## Hypercooling in a two-level model of a melted metal film

A metal interconnect film has been melted by a laser pulse and has cooled to a temperature $T_0$ below its melting temperature $T_m$ without crystallising. At that moment a crystal seed appears. The undercooling is $\Delta T=T_m-T_0$, and $f$ denotes the crystallised fraction of the atoms. How far does the film freeze if no heat leaves it?

The general answer, for equal constant heat capacities $c$ of crystal and melt and a latent heat $L$, is

$$
f=\min\!\left(1,\frac{c\,\Delta T}{L}\right),\qquad \Delta T_{\rm hyp}=\frac{L}{c}.
$$

The rise of temperature caused by the released latent heat is called recalescence, and $\Delta T_{\rm hyp}$ is the hypercooling limit. A model with two energy levels and three oscillators per atom yields both expressions in closed form.

### The model

The film contains $N$ atoms, with $N$ large enough for $f$ to be treated as continuous. The premises are:

1. Every atom, in either phase, carries three classical harmonic oscillators of the same angular frequency $\omega$.
2. An atom in the crystal has one configuration, of energy $0$. An atom in the melt has $g>1$ configurations, each of energy $\varepsilon>0$.
3. A sharp front separates crystal from melt. The front and the seed contribute no energy or entropy, and there is no entropy of mixing between the phases.
4. Both phases have the same fixed volume per atom, so energy and enthalpy changes coincide at constant pressure.
5. The film is thermally isolated from the moment of seeding, and its temperature $T$ is uniform.

The classical partition function of one oscillator is $k_BT/\hbar\omega$. The free energies per atom are therefore

$$
a_s=-3k_BT\ln\frac{k_BT}{\hbar\omega},\qquad
a_l=a_s+\varepsilon-k_BT\ln g .
$$

The derivative $-\partial a/\partial T$ gives the entropy, and $a-T\,\partial a/\partial T$ gives the energy:

$$
u_s=3k_BT,\qquad u_l=3k_BT+\varepsilon,\qquad s_l-s_s=k_B\ln g .
$$

Both phases thus have the heat capacity $3k_B$ per atom, and the latent heat is $\varepsilon$ per atom at every temperature. Because the atomic volumes are equal, the phases coexist where $a_l=a_s$:

$$
T_m=\frac{\varepsilon}{k_B\ln g}.
$$

### Energy fixes the temperature

At seeding the energy per atom is $3k_BT_0+\varepsilon$. When a fraction $f$ has crystallised it is $3k_BT+(1-f)\varepsilon$. Isolation makes the two equal, so

$$
T(f)=T_0+f\,\frac{\varepsilon}{3k_B}.
$$

The temperature rises linearly with the crystallised fraction. Freezing the whole film would raise it by $\varepsilon/3k_B$, whatever the value of $T_0$.

### Entropy fixes the end point

Energy conservation relates $T$ to $f$ but does not say where freezing stops. That follows from the second law. Relative to the melt at $T_0$, the entropy per atom in units of $k_B$ is

$$
\sigma(f)=3\ln\!\left(1+\frac{f\varepsilon}{3k_BT_0}\right)-f\ln g .
$$

The first term is the gain of the oscillators as they warm up. The second is the loss of configurations. Differentiation gives

$$
\frac{d\sigma}{df}=\frac{\varepsilon}{k_BT(f)}-\ln g
=\frac{\varepsilon}{k_B}\left(\frac{1}{T(f)}-\frac{1}{T_m}\right),
\qquad
\frac{d^2\sigma}{df^2}=-\frac{\varepsilon^2}{3k_B^2T(f)^2}<0 .
$$

Further freezing raises the entropy as long as $T<T_m$. Above $T_m$ the sign is reversed, and melting raises the entropy. Since $\sigma$ is concave, it has a single maximum on $0\le f\le1$. Two cases arise.

**Partial freezing.** If $T(f)$ reaches $T_m$ before $f$ reaches 1, the maximum lies where $T(f)=T_m$:

$$
f=\frac{3k_B\,\Delta T}{\varepsilon}.
$$

**Complete freezing.** If $T(1)\le T_m$, the entropy increases all the way to $f=1$. The condition is

$$
\Delta T\ \ge\ \Delta T_{\rm hyp}=\frac{\varepsilon}{3k_B}=\frac{\ln g}{3}\,T_m ,
$$

and the final temperature is $T_0+\varepsilon/3k_B$, which does not exceed $T_m$.

The last form of the limit has a consequence. A starting temperature $T_0>0$ requires $\Delta T<T_m$. The hypercooled regime therefore exists in this classical model if $\ln g<3$, that is, for $g$ below 20.1.

### Numbers

Take a model metal film with an assumed level spacing $\varepsilon$ of 0.13 eV and an assumed number of melt configurations $g$ of 3. These parameters give a melting temperature of 1373.2 K and a hypercooling limit of 502.9 K. The table follows the film from three chosen undercoolings to the entropy maximum.

| $\Delta T$ (K) | $T_0$ (K) | Final $f$ | Final $T$ (K) | Entropy gain per atom ($k_B$) |
|---:|---:|---:|---:|---:|
| 200 | 1173.2 | 0.398 | 1373.2 | 0.0353 |
| 400 | 973.2 | 0.795 | 1373.2 | 0.159 |
| 600 | 773.2 | 1 | 1276.0 | 0.404 |

The first two films return to $T_m$ and retain melt. The third lies beyond the limit: it crystallises completely and ends below $T_m$.

The second film also shows why the entropy must be followed along the path. Complete freezing would take it to 1476.0 K, above $T_m$. The entropy gain of that hypothetical crystal is 0.151 $k_B$ per atom, which is positive. A comparison of the initial and final states alone would therefore permit complete freezing. The gain at the maximum is larger, 0.159 $k_B$, so the last part of the path would lower the entropy of an isolated film. Freezing stops at the maximum.

The entropy passes through a maximum before $f=1$ at undercoolings of 200 K and 400 K, but rises all the way to $f=1$ at 600 K. The curves show $\sigma(f)$ for the three films of the table, with $\varepsilon$ fixed at 0.13 eV and $g$ at 3. At $f=1$ the curve of the first film has fallen below zero, while that of the second is still positive.

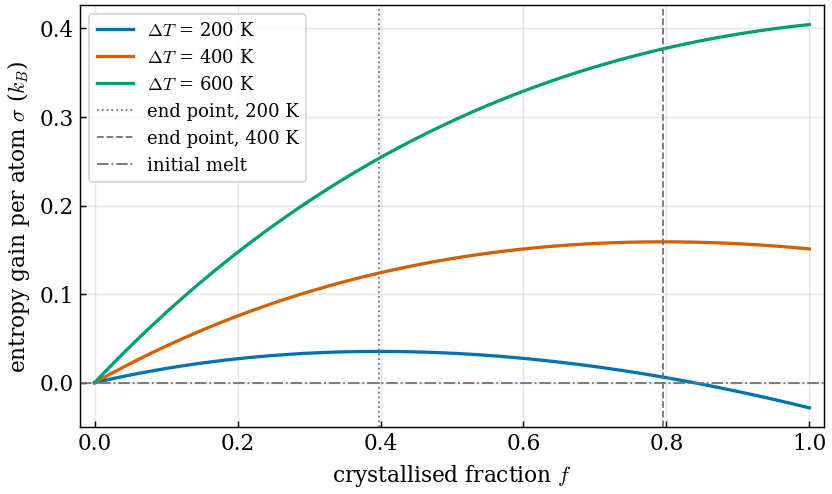

Setting $\sigma(1)=0$ gives the undercooling at which the end-state comparison first permits complete freezing:

$$
\Delta T_{\rm end}=T_m-\frac{\varepsilon}{3k_B\,(g^{1/3}-1)} .
$$

For the model film this is 236.1 K, below the hypercooling limit. The limit is thus set by the sign of $d\sigma/df$ at $f=1$, not by the sign of $\sigma(1)$.

### The approach to the end point

A rate law shows the same division in time. Assume that the front crosses the film at constant area and with a speed proportional to the undercooling that remains, so that $df/dt=\kappa(T_m-T)$ with a constant $\kappa>0$. Define

$$
r=\frac{\Delta T}{\Delta T_{\rm hyp}},\qquad \theta=\kappa\,\Delta T_{\rm hyp}\,t .
$$

Since $T_m-T=\Delta T_{\rm hyp}(r-f)$, the rate law and its solution with $f(0)=0$ are

$$
\frac{df}{d\theta}=r-f,\qquad f(\theta)=r\left(1-e^{-\theta}\right),
$$

valid until $f=1$. For $r<1$ the fraction approaches $r$ and never reaches 1. For $r=1$ it approaches 1 as $\theta\to\infty$. For $r>1$ the film is completely crystalline at the finite time

$$
\theta_1=\ln\frac{r}{r-1}.
$$

The third film in the table has $r$ equal to 1.19 and completes its freezing at $\theta_1$ equal to 1.82. At the limit itself the final equilibrium state is fully crystalline, but this rate law needs infinite time to reach it.

### Heat that must still be removed

A film with $\Delta T<\Delta T_{\rm hyp}$ retains the melt fraction $1-f$ at $T_m$. If the isolation is now lifted and the rest freezes at $T_m$, the heat to be extracted per area is

$$
\frac{Q}{A}=n d\,(1-f)\,\varepsilon=n d\,(\varepsilon-3k_B\Delta T),
$$

where $n$ is the atomic density and $d$ the film thickness. For a thickness of 100 nm and an assumed density of 8 × 10²² cm$^{-3}$, the first film must give up 100 J/m². This heat falls linearly with the undercooling and vanishes at the hypercooling limit.

### A film that was not fully melted

Suppose the laser pulse leaves a crystalline fraction $f_0$, and the film is isolated at $T_0$ with this fraction present. Only newly frozen atoms release latent heat, so

$$
T(f)=T_0+(f-f_0)\,\Delta T_{\rm hyp}.
$$

The sign of $d\sigma/df$ still changes at $T_m$. Hence

$$
f=\min\!\left(1,\;f_0+\frac{\Delta T}{\Delta T_{\rm hyp}}\right),
$$

and complete freezing requires $\Delta T\ge(1-f_0)\,\Delta T_{\rm hyp}$. With $f_0$ equal to 0.25, the threshold of the model film falls to 377.1 K. An undercooling of 400 K, insufficient for the fully melted film, now suffices, and the film ends at 1350.3 K.

### Comparison with the general statement

Let $c$ be the constant heat capacity per mass at constant pressure, equal in both phases, and $L$ the latent heat per mass at $T_m$. Keep the premises of isolation, uniform temperature and no contribution from the front. Equal heat capacities make the enthalpy difference of the phases independent of temperature, so it equals $L$ in the undercooled melt too. Their entropy difference is likewise constant and equals its value at coexistence, $L/T_m$.

Conservation of enthalpy gives $T(f)=T_0+fL/c$. The entropy per mass, relative to the initial melt, is

$$
\Delta s(f)=c\ln\frac{T(f)}{T_0}-f\,\frac{L}{T_m},\qquad
\frac{d\,\Delta s}{df}=L\left(\frac1{T(f)}-\frac1{T_m}\right).
$$

Freezing again continues while $T<T_m$ and stops at $T_m$ or at $f=1$. This reproduces $f=\min(1,c\Delta T/L)$ and the requirement $\Delta T\ge L/c$. The correspondence, with the model quantities counted per atom, is

| General quantity | Two-level model |
|---|---|
| heat capacity $c$ | $3k_B$ |
| latent heat $L$ | $\varepsilon$ |
| entropy of melting $L/T_m$ | $k_B\ln g$ |
| hypercooling limit $L/c$ | $\varepsilon/3k_B$ |
| relative limit $L/(cT_m)$ | $(\ln g)/3$ |

The model satisfies the premises of the general statement and gives its result without further approximation. It also identifies the relative limit $\Delta T_{\rm hyp}/T_m$ as the ratio of two entropic quantities: the entropy of melting and the heat capacity that absorbs the released heat.